# Gel point and sol fraction of ideal T8 cages

**Lecturer:** A T8 cage of hydrogen silsesquioxane, $\mathrm{H_8Si_8O_{12}}$, carries eight SiH sites, one at each silicon corner. In our ideal model a 100 keV electron beam joins sites in pairs, each pair linking two cages. The site conversion $p$ is the fraction of all SiH sites that have been joined, with $0<p<1$. The sol is the set of cages in finite clusters, the gel is the rest, and the sol fraction $s$ is counted by cages. The number of cages goes to infinity at fixed $p$.

The premises are that all free sites are equally reactive, that pairing is random, and that finite clusters contain no loops. The claim is that gelation sets in at $p=1/7$, and that beyond it

$$s=(1-p+pu)^8,\qquad u=(1-p+pu)^7,\quad 0<u<1.$$

**Student:** Why restrict the loop rule to finite clusters? Why not forbid loops everywhere?

**Lecturer:** Count the joins. With $N$ cages there are $8N$ sites, so $8pN$ joined sites make $4pN$ joins. A loop-free set of clusters on $N$ cages has at most $N-1$ joins. For $p>1/4$ and large $N$ that bound is broken, so loops must exist somewhere. We place them in the gel.

## First derivation: walking outward from a cage

**Student:** I would have guessed $p=1/8$ for the gel point. That is where a cage has one join on average.

**Lecturer:** Follow a join into a neighbouring cage. One of that cage's sites was used to enter it, so seven sites remain. Each is joined with probability $p$, so the mean number of onward joins is $7p$, not $8p$.

Start at a randomly chosen cage. It has $8p$ neighbours on average, the next shell has $8p\cdot 7p$ cages, and so on. For $7p<1$ the mean number of cages in its cluster is

$$\bar n=1+8p\sum_{j=0}^{\infty}(7p)^j=1+\frac{8p}{1-7p}=\frac{1+p}{1-7p}.$$

At your $p=1/8$ this equals 9, which is finite. The mean diverges as $p$ rises to $1/7$.

**Student:** A diverging mean doesn't prove that a gel exists beyond that point.

**Lecturer:** Agreed, so we compute the probability that the walk ends. Let $u$ be the probability that a cage entered through a join leads outward to finitely many cages. Each of its seven other sites is harmless in one of two ways:

- it is free, with probability $1-p$;
- it is joined, with probability $p$, and the cage behind it leads to a finite branch, with probability $u$.

One site is therefore harmless with probability

$$v=1-p+pu.$$

The seven sites are independent, so $u=v^7$. The starting cage was not entered through a join, so all eight of its sites must be harmless. Hence $s=v^8$.

**Student:** But $u=1$ solves your equation at every $p$. You can't discard it just because you want a gel.

**Lecturer:** I won't discard it by taste. Let $u_j$ be the probability that the branch has at most $j$ generations of cages, counting the entered cage as the first. Then

$$u_0=0,\qquad u_{j+1}=(1-p+pu_j)^7.$$

The right-hand side increases with $u_j$. Since $u_1>u_0$, the sequence rises. If $r$ is any root of $u=(1-p+pu)^7$ in $[0,1]$, then $u_0\le r$, and applying the same increasing function to both sides gives $u_j\le r$ for every $j$. The sequence therefore converges, its limit is a root, and that limit is no larger than any other root. The probability of a finite branch is the smallest root.

**Student:** Then show me when a root below 1 exists.

**Lecturer:** Put $u=v^7$ into the definition of $v$:

$$v=1-p+pv^7\quad\Longleftrightarrow\quad 1-v=p\,(1-v^7).$$

For $v\ne1$ divide by $1-v$:

$$p\,Q(v)=1,\qquad Q(v)=1+v+v^2+v^3+v^4+v^5+v^6.$$

On $[0,1]$ the polynomial $Q$ rises strictly from 1 to 7. There is thus a root with $0<v<1$ exactly when $1/7<p<1$, and it is unique. Since $u=v^7$, the same holds for $u$. For $p\le1/7$ the smallest root is $u=1$, so $s=1$. For $p>1/7$ it lies below 1, so $s<1$ and a gel exists. This completes the first derivation.

**Student:** Does the gel appear with a jump?

**Lecturer:** No. As $p$ falls to $1/7$, $Q(v)=1/p$ rises to 7, so $v\to1$ and $s\to1$. The slope follows from $p=1/Q(v)$ and $s=v^8$. At $v=1$ we have $Q=7$ and $Q'=1+2+3+4+5+6=21$, so

$$\frac{dp}{dv}=-\frac{Q'}{Q^2}=-\frac37,\qquad \frac{ds}{dv}=8,\qquad \frac{ds}{dp}=-\frac{56}{3}.$$

To first order above threshold, the gel fraction is $1-s=\frac{56}{3}\left(p-\frac17\right)$.

## Second derivation: letting clusters grow

**Student:** That argument looks at a finished network. The beam builds it join by join. Why should the history give the same answer?

**Lecturer:** Let's derive it from the history, without using $u$ or the walk. Let $c_{a,n}(t)$ be the number of finite clusters with $a$ free sites and $n$ cages, divided by the total number of cages. Let $h(t)$ be the number of free sites per cage, including those in any gel, so that

$$h=8(1-p).$$

Every pair of free sites on different finite clusters, or with at least one site on the gel, joins at the same rate $k(t)/N$. The factor $k(t)>0$ may vary with time. A given free site is consumed at rate $kh$ in the limit of large $N$, so

$$\frac{dh}{dt}=-kh^2,\qquad \frac{dp}{dt}=\frac{kh^2}{8}=8k(1-p)^2.$$

When two finite clusters join, their cage numbers add and two free sites disappear. The balance is

$$\frac{dc_{a,n}}{dt}=\frac{k}{2}\sum a_1a_2\,c_{a_1,n_1}c_{a_2,n_2}-k\,h\,a\,c_{a,n},$$

where the sum runs over $a_1+a_2-2=a$ and $n_1+n_2=n$. The factor $1/2$ prevents each pair of clusters from being counted twice.

**Student:** Why does the loss term contain all free sites? The gel isn't one of your finite clusters.

**Lecturer:** A finite cluster can join the gel, and then it leaves the sol. Equal reactivity requires that its sites meet gel sites at the same rate as any others. Before gelation $h$ is the sum over finite clusters; afterwards it also contains the gel's share.

Now collect the clusters in a generating function, $C(x,y,t)=\sum c_{a,n}x^ay^n$. Subscripts on $C$ denote partial derivatives. The balance becomes

$$C_t=\frac{k}{2}C_x^2-k\,h\,x\,C_x.$$

Divide by $dp/dt$ to use conversion as the clock:

$$C_p=\frac{C_x^2}{16(1-p)^2}-\frac{x\,C_x}{1-p}.$$

The factor $k(t)$ has cancelled, so the dependence of the rate on time does not affect the result at a given $p$.

**Student:** And where is the sol fraction in this function?

**Lecturer:** Define $V(x,p)=C_x$ and $S(x,p)=C_y$, both at $y=1$. Then $S=\sum n\,c_{a,n}x^a$. Its coefficients are nonnegative, so its limit as $x$ rises to 1 is the fraction of cages in finite clusters, $s$.

Differentiate the equation for $C$ with respect to $x$ and to $y$:

$$V_p+wV_x=-\frac{V}{1-p},\qquad S_p+wS_x=0,$$

$$w=\frac{x}{1-p}-\frac{V}{8(1-p)^2}.$$

At $p=0$ all cages are separate, so $C=yx^8$, and therefore $V=8x^7$ and $S=x^8$.

Follow a curve $x(p)$ with $dx/dp=w$ that starts at $x=\xi$ when $p=0$. Along it $dV/dp=-V/(1-p)$, while $S$ stays constant:

$$V=8\xi^7(1-p),\qquad S=\xi^8.$$

Insert this $V$ into $w$:

$$\frac{dx}{dp}=\frac{x-\xi^7}{1-p}\quad\Longrightarrow\quad\frac{d}{dp}\big[(1-p)x\big]=-\xi^7.$$

Integration from $p=0$ gives

$$x=\frac{\xi-p\,\xi^7}{1-p}.$$

**Student:** Set $x=1$ and you get $\xi=1-p+p\xi^7$. That's the old equation, and the old ambiguity: $\xi=1$ is still a root.

**Lecturer:** Here the curves decide. At $x=0$ the function $V$ vanishes, because every finite tree has free sites: $n$ cages have $8n$ sites and $n-1$ joins, so $a=8n-2(n-1)=6n+2\ge8$. The solution at $x=0$ is therefore carried by the curve $\xi=0$. We increase $\xi$ from there until $x$ first reaches 1.

Setting $x=1$ gives $1-\xi=p(1-\xi^7)$. Apart from $\xi=1$, this requires

$$p\,(1+\xi+\xi^2+\xi^3+\xi^4+\xi^5+\xi^6)=1.$$

The bracket rises from 1 to 7 on $[0,1]$. If $p\le1/7$, no root lies below 1, so $x$ first reaches 1 at $\xi=1$ and $s=1$. If $p>1/7$, there is one root $\xi=v<1$. It is reached first, so $s=v^8<1$.

**Student:** Curves can cross. Then your solution would have two values.

**Lecturer:** Check the slope at fixed $p$:

$$\frac{\partial x}{\partial\xi}=\frac{1-7p\,\xi^6}{1-p}.$$

It changes sign at most once for $\xi>0$. When $p>1/7$, $x$ equals 1 at both $\xi=v$ and $\xi=1$, so the turning point lies between them, and the slope is positive for $0\le\xi\le v$. When $p\le1/7$, it is positive for $0\le\xi<1$. At any earlier conversion $q<p$ the factor $1-7q\,\xi^6$ is at least as large, so the curves we use have not crossed before. Moreover,

$$\frac{\partial x}{\partial p}=\frac{\xi-\xi^7}{(1-p)^2}\ge0\qquad(0\le\xi\le1),$$

so a curve that is at $x\le1$ now was at $x\le1$ earlier. No extra condition at $x=1$ is needed.

Define $u=v^7$. The root condition becomes $v=1-p+pu$, hence

$$u=(1-p+pu)^7,\qquad s=(1-p+pu)^8.$$

The gel point is again $p=1/7$. This completes the second derivation.

**Student:** Give me one check that doesn't use the final equation. I still distrust that factor $1/2$.

**Lecturer:** Take clusters of two cages. The balance gives $c_{8,1}=(1-p)^8$ for single cages. For pairs it reads

$$\frac{dc_{14,2}}{dp}=\frac{64\,c_{8,1}^2}{16(1-p)^2}-\frac{14\,c_{14,2}}{1-p},$$

with solution $c_{14,2}=4p(1-p)^{14}$. The fraction of cages in such pairs is twice that, $8p(1-p)^{14}$. The walk gives the same value directly: choose which of eight sites is joined, with probability $p$, and require the other seven sites on each cage to be free.

## Numbers for a model film

**Student:** At $p=$ 0.2, why not call the unjoined cages the sol and stop there?

**Lecturer:** Because finite clusters belong to the sol too. Unjoined cages make up the fraction $(1-p)^8=$ 0.168, while the full sol fraction is 0.377.

The plot below shows both fractions against the conversion $p$. Up to the gel point every cage belongs to the sol, although the unjoined cages are already becoming fewer. Beyond it the sol fraction falls steeply, without a jump, and the gap between the curves, which is the share of cages in larger finite clusters, closes.

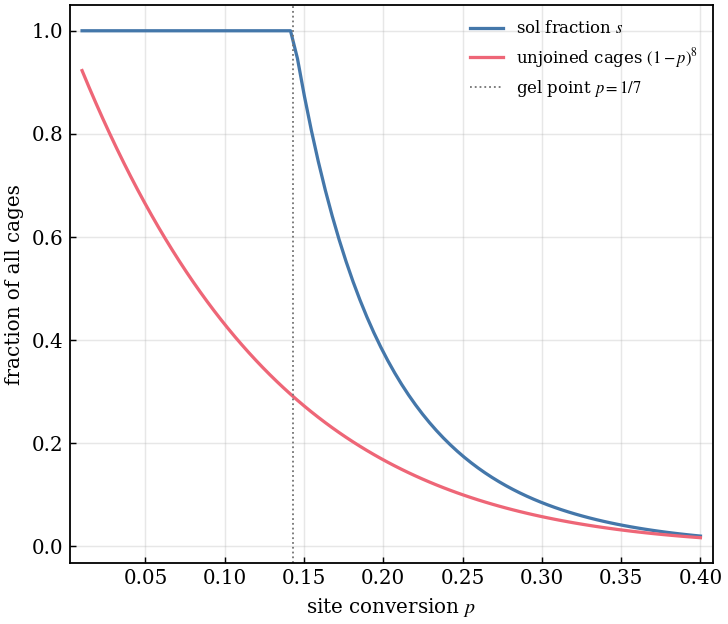

**Student:** And the beam? So far its 100 keV has done nothing.

**Lecturer:** It enters when conversion is translated into dose. Take a model film with an assumed cage density $\rho=$ 2 nm$^{-3}$ and an assumed thickness $L=$ 30 nm. Assume that each electron of energy $E_0$ deposits a fraction $\phi=$ 0.0005 of that energy in the film, uniformly over its volume, and that each join costs an assumed absorbed energy $E_j=$ 50 eV, independent of $p$.

There are $4p$ joins per cage, so the absorbed energy per area is $4p\rho LE_j$. Each electron supplies $\phi E_0$. With elementary charge $e$, the incident charge per area is

$$D=\frac{4p\,e\,\rho L E_j}{\phi E_0}.$$

At $p=1/7$ the model's gel dose is 5.49 C/m². For three chosen conversions beyond the gel point:

| $p$ | $v$ | $u=v^7$ | $s=v^8$ | $D$ in C/m² |
|---|---|---|---|---|
| 0.16 | 0.962 | 0.762 | 0.733 | 6.15 |
| 0.2 | 0.885 | 0.426 | 0.377 | 7.69 |
| 0.3 | 0.735 | 0.115 | 0.0848 | 11.5 |

The doses depend on the assumed film parameters. The sol fractions at given $p$ do not.

## What each route assumes

**Student:** Both routes end at the same polynomial. Are they really independent?

**Lecturer:** Compare what goes in. The first route assumes a statistical state at fixed conversion:

- Each site is joined with probability $p$, independently of the other sites on its cage.
- A joined site's partner is chosen at random among the joined sites of other cages.
- Outward branches that end do not meet one another, so finite clusters are trees.
- The number of cages is infinite, and a cage is in the sol exactly when its outward walk ends.

It needs no rate law and no order of events.

The second route assumes a growth law:

- The process starts from separate cages, each with eight free sites.
- All allowed pairs of free sites join with the same rate factor $k(t)$, whatever the sizes of their clusters.
- Joins within a finite cluster are excluded.
- Sites on the gel react with the same factor, both with the sol and among themselves.
- The number of cages is infinite, and cluster concentrations follow their mean balance without fluctuations.

It does not presuppose independent site states or a probability of a finite branch.

**Student:** So what do they share?

**Lecturer:** Eight equivalent sites per cage, random pairing, tree-like finite clusters and the limit of infinitely many cages. The first route selects the smallest root by counting generations; the second selects it by following curves from $x=0$. Under their stated premises both give the gel point $p=1/7$ and, for $1/7<p<1$, the sol fraction $s=(1-p+pu)^8$ with $u$ the root below 1 of $u=(1-p+pu)^7$.